Contrast and log-slope under uniform flare: a guided derivation

Contaminated lenses in an i-line stepper send part of the image-forming light to wrong places on the wafer. If this light spreads evenly over the exposure field, it lays a constant background under the image. The derivation below finds what that background does to the contrast of a pattern and to the log-slope at a feature edge. At each stop marked PREDICT, write down your answer before reading on.

1. Quantities and premises

I(x) is the direct image: the intensity at position x on the wafer without scattering, divided by the intensity that a fully clear mask would give without scattering. The coordinate x runs at right angles to the feature edges.

J(x) is the image with flare, divided by the intensity that a fully clear mask gives with flare.

d is the clear-area density: the clear part of the mask field divided by the whole field, with 0 < d ≤ 1.

The contrast of a pattern with largest intensity Imax and smallest intensity Imin is

C = (Imax − Imin) / (Imax + Imin).

The log-slope at position x is

S = d(ln I)/dx = (1/I) dI/dx.

S carries a sign: it is negative where the image darkens with increasing x.

The premises are these.

P1. The mask is binary. Its clear areas transmit and its opaque areas block.

P2. Taken over the whole field, the direct image carries the same power as a sharp image with relative intensity 1 in the clear areas and 0 in the opaque areas. Blur may move light within the field, but it does not change the total.

P3. From every part of the direct image, the lens leaves a fraction a in place, spreads a fraction b evenly over the field, and removes the rest, 1 − a − b. Here a > 0 and b > 0, and both are the same for all parts of the field.

P4. Scattered light adds to the direct image in intensity, without interference terms.

2. The height of the background

PREDICT: The scattered light comes from the whole field. Which property of the mask sets the background under one particular line: the local pattern, or the field as a whole?

The field as a whole sets it. Let A be the field area. By P2 the integral of I over the field is

∫ I dA = 1 · dA_clear + 0 · dA_opaque,

where dA_clear stands for the total clear area d · A, and dA_opaque for the total opaque area (1 − d) · A. Thus

∫ I dA = d · A,

and the field average of I is d.

By P3 a fraction b of this total is scattered, which is b · d · A. It is spread evenly over the area A, so each point receives the background b · d.

The direct light left in place at x is a · I(x). By P4 the two contributions add:

K(x) = a I(x) + b d.

K is measured in units of the clear-field intensity without scattering. It still has to be converted to the scale of J.

3. The image with flare

PREDICT: What is K for a fully clear mask?

A fully clear mask has I = 1 everywhere and d = 1, so K = a + b. Dividing by this value gives J:

J(x) = [a I(x) + b d] / (a + b).

Define the flare fraction

F = b / (a + b), so that 1 − F = a / (a + b).

Then

J(x) = (1 − F) I(x) + F d.     (1)

The meaning of F follows from the powers that reach the wafer field. The direct part is a d A and the scattered part is b d A. Their ratio to the total is a/(a + b) and b/(a + b), so F is the scattered fraction of the light that arrives. Since a and b are positive, 0 < F < 1.

Light removed by the lens does not appear separately in (1). If contamination multiplies a and b by the same factor, this factor cancels in F.

Equation (1) passes two checks.

First, a clear mask gives J = (1 − F) + F = 1, as the definition of J requires.

Second, the field average of J is (1 − F)d + F d = d. Uniform scattering redistributes the arriving light and leaves its average on this scale unchanged.

PREDICT: Take an opaque patch so large that I = 0 at its centre, and let the rest of the field be clear, with the patch a vanishing part of the field. What is J at the centre?

Equation (1) gives J = F d, and d tends to 1, so J tends to F. The flare fraction is therefore the relative intensity in the middle of such a patch.

4. The contrast

PREDICT: Does the background move the bright and dark extremes of the pattern?

It does not. In (1), J is I multiplied by the positive constant 1 − F, plus the constant F d. A larger I gives a larger J, so the extremes stay where they were:

Jmax = (1 − F) Imax + F d,
Jmin = (1 − F) Imin + F d.

In the difference the background cancels:

Jmax − Jmin = (1 − F)(Imax − Imin).

In the sum it appears twice:

Jmax + Jmin = (1 − F)(Imax + Imin) + 2 F d.

Introduce the mean of the two extremes,

Im = (Imax + Imin)/2, with Im > 0.

Then Imax + Imin = 2 Im, and the sum becomes 2[(1 − F) Im + F d]. Also, from the definition of contrast, Imax − Imin = 2 C Im. The contrast with flare is

C_f = (Jmax − Jmin)/(Jmax + Jmin)
    = (1 − F) · 2 C Im / {2[(1 − F) Im + F d]}.

Cancelling the 2 leaves

C_f = C · (1 − F) Im / [(1 − F) Im + F d].     (2)

Im is the midpoint between the extremes. It is defined by two intensities of the local pattern, whereas d belongs to the whole field.

5. The log-slope

Let x_e be the position of the feature edge, and let I_e = I(x_e) > 0 be the direct intensity there. The log-slopes with and without flare are compared at this same position.

PREDICT: Which intensity will take the place of Im in the factor?

Differentiate (1). F and d do not depend on x, so

dJ/dx = (1 − F) dI/dx.

Divide by J at the edge:

S_f = (1 − F) (dI/dx) / [(1 − F) I_e + F d].

At the edge, dI/dx = I_e S by the definition of S. Substituting this gives

S_f = S · (1 − F) I_e / [(1 − F) I_e + F d].     (3)

The edge intensity takes the place of Im. Both results use one function of an intensity level u:

g(u) = (1 − F) u / [(1 − F) u + F d],     (4)

with C_f = C g(Im) and S_f = S g(I_e).

6. Reading the factor

The lost fraction is

1 − g(u) = F d / [(1 − F) u + F d].

The numerator is the background, and the denominator is the total intensity at a place where the direct level is u. The relative loss equals the share of the background in the total light at that level.

PREDICT: A pattern edge lies at an intensity below Im. Which suffers the greater relative loss, the contrast or the log-slope?

Differentiate g with respect to u by the quotient rule. The numerator of the derivative is

(1 − F)[(1 − F)u + F d] − (1 − F)u(1 − F) = F(1 − F)d,

so

dg/du = F(1 − F)d / [(1 − F)u + F d]² > 0.

The factor rises with u. For I_e < Im it follows that g(I_e) < g(Im), and the log-slope suffers the greater relative loss.

PREDICT: When is the factor equal to the simple guess 1 − F?

Setting g(u) = 1 − F requires (1 − F)u + F d = u, hence F d = F u, and therefore u = d. Because g rises with u, levels below d have a factor smaller than 1 − F, and levels above d have a larger one.

For small F, the first-order change follows from the derivative of g with respect to F at F = 0. There the denominator of (4) is u, and its derivative is d − u. The quotient rule gives

dg/dF at F = 0 = [−u · u − u(d − u)]/u² = −d/u.

To first order in F, then, g(u) = 1 − F d/u. The initial loss per unit of flare is the field density divided by the local level.

7. Holding the edge in place

The comparison at a fixed x_e needs a dose condition. Add one more premise.

P5. The resist edge lies where the local exposure dose reaches a fixed threshold. The dose setting E is the energy per area that a fully clear mask delivers to the wafer.

Without flare the local dose at the edge is E0 I_e, where E0 is the original setting. With flare it is E J_e, where J_e = (1 − F)I_e + F d.

PREDICT: If I_e < d, must the dose setting rise or fall to keep the edge in place?

Equal local doses require

E/E0 = I_e/J_e.     (5)

From (1), J_e − I_e = F(d − I_e). For I_e < d this is positive, so J_e > I_e and the dose setting must fall.

This adjustment restores the edge position but leaves S_f unchanged: multiplying J by a constant adds a constant to ln J, and the derivative of that constant is zero.

The log-slope also governs the response to a small dose error. At the threshold E J(x) stays constant, so ln E + ln J(x) stays constant. Its first-order change gives

δE/E + S_f δx = 0, hence |δx| = |δE/E| / |S_f|.     (6)

Without flare, S replaces S_f. Flare therefore multiplies the first-order edge movement for a given relative dose error by 1/g(I_e).

8. How much flare a target permits

Suppose that the log-slope must keep a fraction q of its flare-free value, with 0 < q < 1.

PREDICT: Which equation determines the permitted F?

Set g(I_e) = q and clear the denominator:

(1 − F) I_e = q(1 − F) I_e + q F d.

Collect the terms in I_e:

(1 − F)(1 − q) I_e = q F d.

Now collect F:

(1 − q) I_e = F[(1 − q) I_e + q d].

The result is

F_q = (1 − q) I_e / [(1 − q) I_e + q d].     (7)

Since g falls from 1 at F = 0 to 0 at F = 1, and (7) is the single solution, any F below F_q meets the target.

9. Numerical illustration: an i-line stepper with contaminated lenses

The flare fraction is F = 8 percent. The following parameters describe a model pattern:

Assumed clear-area density of the whole field: d = 0.5
Assumed midpoint intensity: Im = 0.45
Assumed contrast without flare: C = 0.8
Assumed period: p = 1000 nm
Assumed edge position, measured from the centre of a bright space: x_e = 300 nm

The assumed direct image is

I(x) = Im [1 + C cos(2πx/p)].

Its extremes are Im(1 + C) and Im(1 − C). Their midpoint is Im and their contrast is C, as the symbols require. The dark line between neighbouring edges has width p − 2x_e = 400 nm.

Edge intensity. Inserting x_e gives

I_e = 0.339.

This is below both Im and d.

PREDICT: Will the contrast factor and the log-slope factor lie above or below 1 − F? Which will be smaller?

Both levels are below d, so Section 6 puts both factors below 1 − F = 0.920. The edge level is below Im, so the log-slope factor is the smaller one.

Contrast. The background is F d = 0.0400, and equation (2) gives

g(Im) = 0.912,
C_f = 0.730.

The contrast falls by 8.81 percent of its flare-free value.

Log-slope. Differentiating the model image and dividing by I gives

S = −(2π/p) C sin(2πx_e/p) / [1 + C cos(2πx_e/p)].

At the edge its magnitude is |S| = 0.00635 nm⁻¹. Equation (3) gives

g(I_e) = 0.886,
|S_f| = 0.00563 nm⁻¹.

The log-slope falls by 11.4 percent. Multiplied by the line width, its magnitude changes from 2.54 to 2.25.

Dose. Equation (5) gives E/E0 = 0.963. The dose setting must be lowered by 3.67 percent to hold the edge at x_e.

Dose error. For a relative error of 1 percent, equation (6) gives a first-order movement of each edge of 1.57 nm without flare and 1.78 nm with flare.

Target. To keep a fraction q = 0.95 of the flare-free log-slope, equation (7) requires a flare fraction of at most 3.44 percent. The present 8 percent exceeds this limit, so in this model the lenses miss the target.

The flare fraction F is varied in the plot, with d = 0.5, Im = 0.45 and I_e = 0.339 held fixed; the curves show the fractions of the contrast and the log-slope that remain, beside the simple guess 1 − F. The log-slope curve lies lowest and crosses the target q = 0.95 at F_q = 3.44 percent, whereas the contrast curve reaches the same level only at a larger flare fraction.

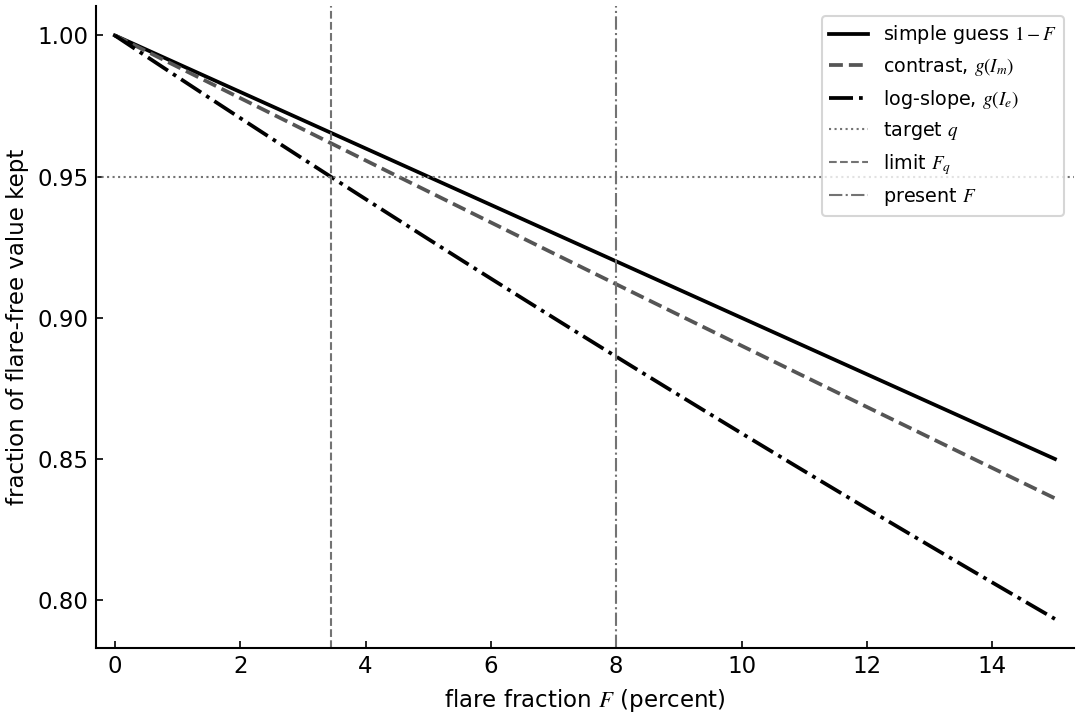

